# The exponential-down model and the Troe collision efficiency

## 1. Premises

I consider a molecule A that dissociates into fragments X and Y, and forms from them, in a bath gas M at temperature $T$:

$$\mathrm{A+M\rightleftharpoons X+Y+M}.$$

I measure the internal energy $E$ of A from its ground state, call the dissociation threshold $E_0$, and use $x=E-E_0$ as the variable. Molecules with $x<0$ are bound, and molecules with $x>0$ are energised. With the density of states $\rho$ and the partition function $Q$, the normalised Boltzmann distribution is

$$f(x)=\frac{\rho(E_0+x)}{Q}\,e^{-(E_0+x)/k_BT},\qquad f_0\equiv f(0). \tag{1}$$

I define an energy $\theta$ and a pure number $F_E$ by writing the equilibrium fraction of energised molecules as $f_0\theta$:

$$\theta\equiv F_Ek_BT=\frac{1}{f_0}\int_0^\infty f(x)\,dx=\int_0^\infty\frac{\rho(E_0+x)}{\rho(E_0)}\,e^{-x/k_BT}\,dx. \tag{2}$$

A constant density of states gives $F_E=1$, and an increasing one gives $F_E>1$. My premises are the following.

**P1. Collisions.** A is dilute in M, and its state is specified by its energy. It undergoes independent, instantaneous collisions at the frequency $\omega=Z[\mathrm M]$, where the collision coefficient $Z$ does not depend on $x$.

**P2. Detailed balance.** A collision takes a molecule from $x$ to $x'$ with probability density $P(x'|x)$, which satisfies

$$\int P(x'|x)\,dx'=1,\qquad P(x'|x)f(x)=P(x|x')f(x'). \tag{3}$$

**P3. Reaction.** The microcanonical dissociation rate $k(x)$ is zero for $x<0$ and is at least $\kappa>0$ for $x>0$. By the low-pressure limit I mean $\omega/\kappa\to0$.

**P4. Exponential distribution.** In the collision problem I replace (1) by

$$f(x)=f_0\,e^{-x/\theta}. \tag{4}$$

By (2), this replacement preserves both the value at threshold and the area above it. The constant $f_0$ keeps the value it has in (1).

**P5. Exponential-down kernel.** Downward steps are distributed as

$$P(x'|x)=C\,e^{-(x-x')/\alpha},\qquad x'<x, \tag{5}$$

where the width $\alpha>0$ and the constant $C$ are independent of energy.

**P6. Deep well and steady state.** I represent a well that is deep compared with $\alpha$ and $\theta$ by extending the energy axis to $-\infty$. The deep levels act as a reservoir, and the distribution $n(x)$, the concentration of A per unit energy, is stationary. For dissociation the reservoir is in thermal equilibrium: with $N$ the concentration of A, the ratio $n/(Nf)$ is bounded and tends to 1 as $x\to-\infty$.

Counting collisional gain, collisional loss, dissociation and formation under P1–P3 gives the master equation

$$\frac{\partial n(x)}{\partial t}=\omega\int P(x|x')\,n(x')\,dx'-\omega\,n(x)-k(x)\,n(x)+S(x). \tag{6}$$

The source $S$ describes formation from X and Y. I set it to zero until Section 6.

## 2. The upward width and the mean energy transfer

Detailed balance fixes the upward steps. For $x'>x$, equations (3), (4) and (5) give

$$P(x'|x)=P(x|x')\,\frac{f(x')}{f(x)}=C\,e^{-(x'-x)/\alpha}\,e^{-(x'-x)/\theta}.$$

This is again an exponential in the step size, with a width $\gamma$ given by

$$\frac1\gamma=\frac1\alpha+\frac1\theta,\qquad\text{so that}\qquad\gamma=\frac{\alpha\theta}{\alpha+\theta}. \tag{7}$$

Hence $\gamma$ is smaller than both $\alpha$ and $\theta$. The downward branch integrates to $C\alpha$ and the upward branch to $C\gamma$, so normalisation requires $C=1/(\alpha+\gamma)$. The complete kernel is

$$P(x'|x)=\frac{1}{\alpha+\gamma}\begin{cases}e^{-(x-x')/\alpha},&x'<x,\\ e^{-(x'-x)/\gamma},&x'>x.\end{cases} \tag{8}$$

The width $\alpha$ is the mean energy lost in those collisions that go downward. For the average over all collisions I count $\Delta E=x'-x$ as positive when the molecule gains energy. Using $\int_0^\infty z\,e^{-z/a}dz=a^2$ on each branch, I find

$$\langle\Delta E\rangle=\frac{\gamma^2-\alpha^2}{\alpha+\gamma}=\gamma-\alpha=-\frac{\alpha^2}{\alpha+\theta}. \tag{9}$$

Integrating the tails of (8) gives the probabilities that one collision raises or lowers the energy by more than $\ell\ge0$:

$$p_\uparrow(\ell)=\frac{\gamma}{\alpha+\gamma}\,e^{-\ell/\gamma},\qquad p_\downarrow(\ell)=\frac{\alpha}{\alpha+\gamma}\,e^{-\ell/\alpha}. \tag{10}$$

I abbreviate the ratio of the widths as $b$. From (7),

$$b\equiv\frac\gamma\alpha=\frac{\theta}{\alpha+\theta},\qquad 1-b=\frac{\alpha}{\alpha+\theta}=\frac\gamma\theta. \tag{11}$$

## 3. The low-pressure limit

Let $G(x)=\int P(x|x')\,n(x')\,dx'$, so that $\omega G$ is the collisional gain in (6). Above threshold the stationary solution obeys

$$n(x)=\frac{\omega}{\omega+k(x)}\,G(x),\qquad k(x)\,n(x)=\frac{k(x)}{\omega+k(x)}\,\omega G(x).$$

The factor $\omega/(\omega+k)$ is the probability that an energised molecule collides again before it dissociates. By P3 it is at most

$$\varepsilon=\frac{\omega}{\omega+\kappa}. \tag{12}$$

As $\varepsilon\to0$, the energised population vanishes and $kn$ approaches $\omega G$. Each molecule lifted above threshold then dissociates, so the threshold acts as an absorbing boundary. The stationary master equation for the bound molecules becomes

$$n(x)=\int_{-\infty}^0P(x|x')\,n(x')\,dx',\qquad x<0. \tag{13}$$

A molecule at $x<0$ must gain more than $-x$ to cross the threshold. The first-order dissociation coefficient $k_0$, defined as the dissociation flux divided by $N$, is therefore

$$k_0=\frac{\omega}{N}\int_{-\infty}^0n(x)\,p_\uparrow(-x)\,dx. \tag{14}$$

Neither $\omega$ nor $k(x)$ appears in (13). It follows that $k_0$ is proportional to $[\mathrm M]$ and independent of the form of $k(x)$.

As a reference I take strong collisions, defined by $P(x'|x)=f(x')$ with the normalised distribution (1). Such a collision lifts a bound molecule above threshold with probability $f_0\theta$, whatever its initial energy. The strong-collision coefficient and the collision efficiency are then

$$k_0^{\rm sc}=\omega f_0\theta,\qquad\beta_c\equiv\frac{k_0}{k_0^{\rm sc}}. \tag{15}$$

## 4. Solving the integral equation

I write $n(x)=Nf(x)\,\phi(x)$, so that $\phi$ is the population relative to equilibrium. In (13), detailed balance turns $P(x|x')f(x')$ into $P(x'|x)f(x)$. The factor $Nf(x)$ cancels, leaving

$$\phi(x)=\int_{-\infty}^0P(x'|x)\,\phi(x')\,dx'. \tag{16}$$

I insert (8) and split the integral at $x'=x$:

$$(\alpha+\gamma)\,\phi=D+U, \tag{17}$$

$$D(x)=\int_{-\infty}^xe^{-(x-x')/\alpha}\phi(x')\,dx',\qquad U(x)=\int_x^0e^{-(x'-x)/\gamma}\phi(x')\,dx'.$$

Because $\phi$ is bounded, $D$ and $U$ exist and are continuous. By (17), $\phi$ is then continuous, which makes $D$ and $U$ differentiable. Leibniz's rule gives

$$\frac{dD}{dx}=\phi-\frac D\alpha,\qquad\frac{dU}{dx}=-\phi+\frac U\gamma.$$

When I differentiate (17), the two terms in $\phi$ cancel:

$$(\alpha+\gamma)\,\frac{d\phi}{dx}=\frac U\gamma-\frac D\alpha. \tag{18}$$

A second differentiation gives

$$(\alpha+\gamma)\,\frac{d^2\phi}{dx^2}=\frac{U}{\gamma^2}+\frac{D}{\alpha^2}-\frac{\alpha+\gamma}{\alpha\gamma}\,\phi.$$

By (17), the last term equals $-(D+U)/(\alpha\gamma)$, and the right-hand side factorises:

$$(\alpha+\gamma)\,\frac{d^2\phi}{dx^2}=\left(\frac1\gamma-\frac1\alpha\right)\left(\frac U\gamma-\frac D\alpha\right).$$

The first bracket is $1/\theta$ by (7), and the second is given by (18). Thus

$$\frac{d^2\phi}{dx^2}=\frac1\theta\,\frac{d\phi}{dx},\qquad\phi(x)=c_1+c_2\,e^{x/\theta}. \tag{19}$$

The reservoir condition P6 sets $c_1=1$. The second condition comes from the integral equation itself, since $U(0)=0$ by definition. At $x=0$, approached from below, (17) reads $(\alpha+\gamma)\phi=D$ and (18) reads $(\alpha+\gamma)\,d\phi/dx=-D/\alpha$. Eliminating $D$ yields

$$\phi(0)+\alpha\,\frac{d\phi}{dx}\bigg|_{0}=0.$$

With (19) this is $1+c_2(1+\alpha/\theta)=0$, so $c_2=-b$ and

$$\phi(x)=1-\frac{\theta}{\alpha+\theta}\,e^{x/\theta},\qquad\phi(0)=\frac{\alpha}{\alpha+\theta}. \tag{20}$$

These steps show that any bounded solution with the required limit must be (20). To show that (20) is a solution, I put it back into the two integrals. Using $1/\alpha+1/\theta=1/\gamma$, I obtain

$$D=\alpha-b\gamma\,e^{x/\theta},\qquad U=\gamma\left(1-e^{x/\gamma}\right)-b\alpha\left(e^{x/\theta}-e^{x/\gamma}\right).$$

Since $b\alpha=\gamma$, the terms in $e^{x/\gamma}$ cancel and $U=\gamma(1-e^{x/\theta})$. The sum is

$$D+U=\alpha+\gamma-(b\gamma+b\alpha)\,e^{x/\theta}=(\alpha+\gamma)\left(1-b\,e^{x/\theta}\right),$$

which is (17). The solution therefore exists and is unique.

The bound levels are depleted in a layer below threshold. The decay length of this layer is $\theta$ for every $\alpha$, while its amplitude $b$ grows toward 1 as the downward steps become smaller.

## 5. The collision efficiency

I insert $n=Nf\phi$, (4) and (10) into (14):

$$k_0=\omega f_0\,\frac{\gamma}{\alpha+\gamma}\int_{-\infty}^0e^{-x/\theta}\,e^{x/\gamma}\,\phi(x)\,dx.$$

By (7), the two exponentials combine to $e^{x/\alpha}$. The integral is thus $D(0)$, which equals $(\alpha+\gamma)\phi(0)$, and

$$k_0=\omega f_0\,\gamma\,\phi(0). \tag{21}$$

Dividing by (15) gives $\beta_c=(\gamma/\theta)\,\phi(0)$. By (11) and (20), each of these two factors equals $\alpha/(\alpha+\theta)$. Restoring $\theta=F_Ek_BT$, I have

$$\boxed{\;\beta_c=\left(\frac{\alpha}{\alpha+F_Ek_BT}\right)^2\;} \tag{22}$$

To express the efficiency through the mean energy transfer, I note that $1-\beta_c^{1/2}=\theta/(\alpha+\theta)=b$. Then

$$\frac{\beta_c}{1-\beta_c^{1/2}}=\frac{\alpha^2}{(\alpha+\theta)^2}\,\frac{\alpha+\theta}{\theta}=\frac{\alpha^2}{(\alpha+\theta)\,\theta}.$$

Comparison with (9) gives Troe's relation,

$$\boxed{\;\frac{\beta_c}{1-\beta_c^{1/2}}=-\frac{\langle\Delta E\rangle}{F_Ek_BT}\;} \tag{23}$$

Equations (22) and (23) hold under P1–P6 in the limit $\omega/\kappa\to0$. I made no expansion in $\alpha/\theta$, so they hold for any positive value of that ratio.

With $y=-\langle\Delta E\rangle/\theta>0$, equation (23) is the quadratic $\beta_c+y\,\beta_c^{1/2}-y=0$ in $\beta_c^{1/2}$. Its roots have the product $-y$, so one of them is positive, and it gives

$$\beta_c=\frac14\left(\sqrt{y^2+4y}-y\right)^2. \tag{24}$$

For $\alpha/\theta\to0$, equations (22) and (9) give $\beta_c\simeq(\alpha/\theta)^2\simeq y$ to leading order. The efficiency is then quadratic in the downward width and linear in the mean energy transfer. For $\alpha/\theta\to\infty$, expansion of (22) gives $\beta_c=1-2\theta/\alpha+O(\theta^2/\alpha^2)$, which approaches the strong-collision value. Between these limits $\beta_c$ rises monotonically, because at fixed $\theta$

$$\frac{\partial\ln\beta_c}{\partial\ln\alpha}=\frac{2\theta}{\alpha+\theta}=2b>0. \tag{25}$$

## 6. Recombination

For the reverse reaction I take thermal fragments at fixed concentrations. Let $K$ be the equilibrium constant of association in concentration units, and let $N_{\rm eq}=K[\mathrm X][\mathrm Y]$. The distribution $n=N_{\rm eq}f$ must be a stationary solution of (6). Its collision terms cancel by (3), so the source is $S=k(x)\,N_{\rm eq}f(x)$.

Above threshold the steady state is now $(\omega+k)\,n=\omega G+kN_{\rm eq}f$. In the low-pressure limit this gives $n=N_{\rm eq}f$, so the energised molecules are in equilibrium with the fragments and have the concentration $N_{\rm eq}f_0\theta$.

Below threshold I write $n=N_{\rm eq}f\,\psi$. To isolate recombination I make the reservoir a sink, with $\psi$ bounded and $\psi\to0$ as $x\to-\infty$. The step that led to (16) now includes the energised molecules:

$$\psi(x)=\int_{-\infty}^0P(x'|x)\,\psi(x')\,dx'+\int_0^\infty P(x'|x)\,dx'.$$

Subtracting this from the normalisation condition in (3) shows that $1-\psi$ satisfies (16) and tends to 1 at depth. By uniqueness, $1-\psi=\phi$. Hence $\psi=b\,e^{x/\theta}$, and the bound population is flat:

$$n(x)=N_{\rm eq}f_0\,b,\qquad x<0.$$

From (10), the downward and upward fluxes across the threshold are

$$J_\downarrow=\omega N_{\rm eq}f_0\int_0^\infty e^{-x/\theta}\,p_\downarrow(x)\,dx=\omega N_{\rm eq}f_0\,\frac{\alpha\gamma}{\alpha+\gamma},$$

$$J_\uparrow=\omega N_{\rm eq}f_0\,b\int_{-\infty}^0p_\uparrow(-x)\,dx=\omega N_{\rm eq}f_0\,\frac{b\gamma^2}{\alpha+\gamma}=b^2J_\downarrow.$$

Energised molecules collide at the total rate $\omega N_{\rm eq}f_0\theta$. By (7), the fraction of these collisions that end below threshold is $\alpha\gamma/[(\alpha+\gamma)\theta]=\alpha/(\alpha+2\theta)$. Of the molecules so captured, the fraction $b^2$ is lifted out again. Since $1-b^2=\alpha(\alpha+2\theta)/(\alpha+\theta)^2$, the net yield per collision is

$$\frac{J_\downarrow-J_\uparrow}{\omega N_{\rm eq}f_0\theta}=\frac{\alpha}{\alpha+2\theta}\,\left(1-b^2\right)=\left(\frac{\alpha}{\alpha+\theta}\right)^2=\beta_c. \tag{26}$$

The same efficiency thus governs both directions. Defining the termolecular coefficient by $J_\downarrow-J_\uparrow=k_{\rm rec}[\mathrm X][\mathrm Y][\mathrm M]$, I obtain

$$k_{\rm rec}=\beta_c\,Z\,Kf_0\theta. \tag{27}$$

Here $ZKf_0\theta$ is the value that would result if every collision of an energised molecule stabilised it. Equations (15) and (27) give $k_{\rm rec}[\mathrm M]/k_0=K$, although neither steady state is an equilibrium distribution.

## 7. Illustration: H + CH₃ + C₂H₆ at 500 K

I take a model hydrocarbon process gas in which H and CH₃ recombine to CH₄, with C₂H₆ as an inert collision partner, at 500 K and a bath pressure of 1 Pa. I quote energies as wavenumbers, that is, divided by $hc$. The molecular masses are 16 amu for CH₄ and 30 amu for C₂H₆. The following parameters are assumed, so the results belong to the model:

- a threshold $E_0$ of 36000 cm⁻¹;
- a density of states $\rho\propto(E+E_z)^8$ near and above threshold, the classical form for nine harmonic oscillators, with a zero-point shift $E_z$ of 10000 cm⁻¹;
- a downward width $\alpha$ of 400 cm⁻¹;
- a hard-sphere collision diameter $d$ of 0.4 nm;
- a lower bound $\kappa$ of 1.0 × 10⁷ s⁻¹ on the dissociation rate of energised molecules.

With the reduced mass $\mu$ of CH₄ and C₂H₆, kinetic theory for hard spheres in an ideal gas gives

$$Z=\pi d^2\sqrt{\frac{8k_BT}{\pi\mu}},\qquad\omega=\frac{Zp}{k_BT},$$

where $p$ is the pressure. I find $Z$ = 5.06 × 10⁻¹⁰ cm³ s⁻¹ and $\omega$ = 7.33 × 10⁴ s⁻¹. The bound (12) is $\varepsilon$ = 0.0073, so fewer than one in a hundred energised molecules collide again before dissociating. I evaluate the low-pressure limit.

For $F_E$ I substitute $z=x/k_BT$ in (2), set $r=k_BT/(E_0+E_z)$, expand the binomial and use $\int_0^\infty z^je^{-z}dz=j!$:

$$F_E=\int_0^\infty(1+rz)^8e^{-z}\,dz=\sum_{j=0}^{8}\frac{8!}{(8-j)!}\,r^j.$$

With $k_BT$ = 347.5 cm⁻¹ and $r$ = 0.00755, this gives $F_E$ = 1.064. The ratio of the model's distribution (1) to the exponential (4) is 0.991 at $x=-5\theta$ and 0.996 at $x=5\theta$. The remaining quantities follow in turn.

| Quantity | Equation | Value |
|---|---|---|
| Thermal width $\theta$ | (2) | 370 cm⁻¹ |
| Upward width $\gamma$ | (7) | 192 cm⁻¹ |
| Mean transfer $\langle\Delta E\rangle$ | (9) | −208 cm⁻¹ |
| Relative population $\phi(0)$ | (20) | 0.520 |
| Relative population $\phi(-3\theta)$ | (20) | 0.976 |
| Collision efficiency $\beta_c$ | (22) | 0.270 |

The mean transfer corresponds to $y$ = 0.562, and (24) returns $\beta_c$ = 0.270, in agreement with (22). By (25), the logarithmic sensitivity of this value to the assumed $\alpha$ is 0.961.

The downward width $\alpha$ is varied in the figure, with $T$ = 500 K and hence $\theta$ = 370 cm⁻¹ held fixed, to compare the efficiency (22) with its small-step forms $(\alpha/\theta)^2$ and $y$. Both forms approach $\beta_c$ for $\alpha\ll\theta$ but overestimate it increasingly as $\alpha$ grows, while $\beta_c$ itself bends over toward the strong-collision value 1. The assumed width of 400 cm⁻¹ lies in the crossover, where neither limit is accurate.

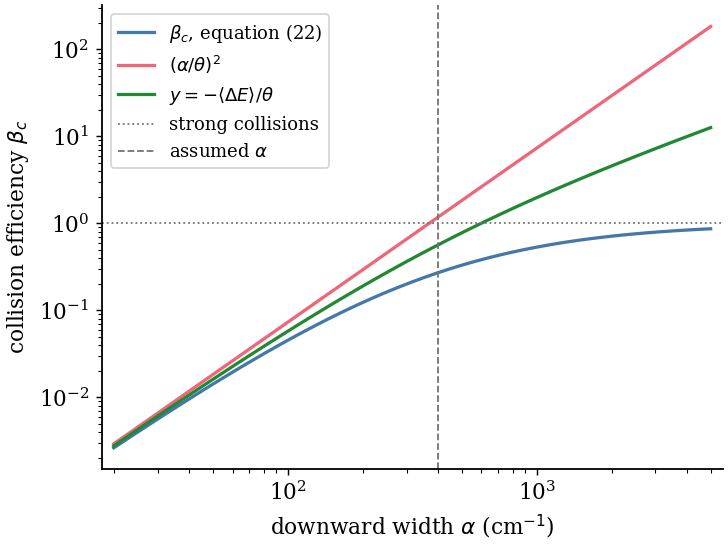

In the decomposition (26), a fraction 0.351 of the collisions between energised CH₄ and C₂H₆ ends below threshold, and a fraction 0.769 of the molecules so captured goes on to the bottom of the well. By (27), the low-pressure coefficient of H + CH₃ + C₂H₆ → CH₄ + C₂H₆ in this model is 0.270 times the value for stabilisation at every collision, which corresponds to an effective stabilising collision coefficient $\beta_cZ$ of 1.37 × 10⁻¹⁰ cm³ s⁻¹.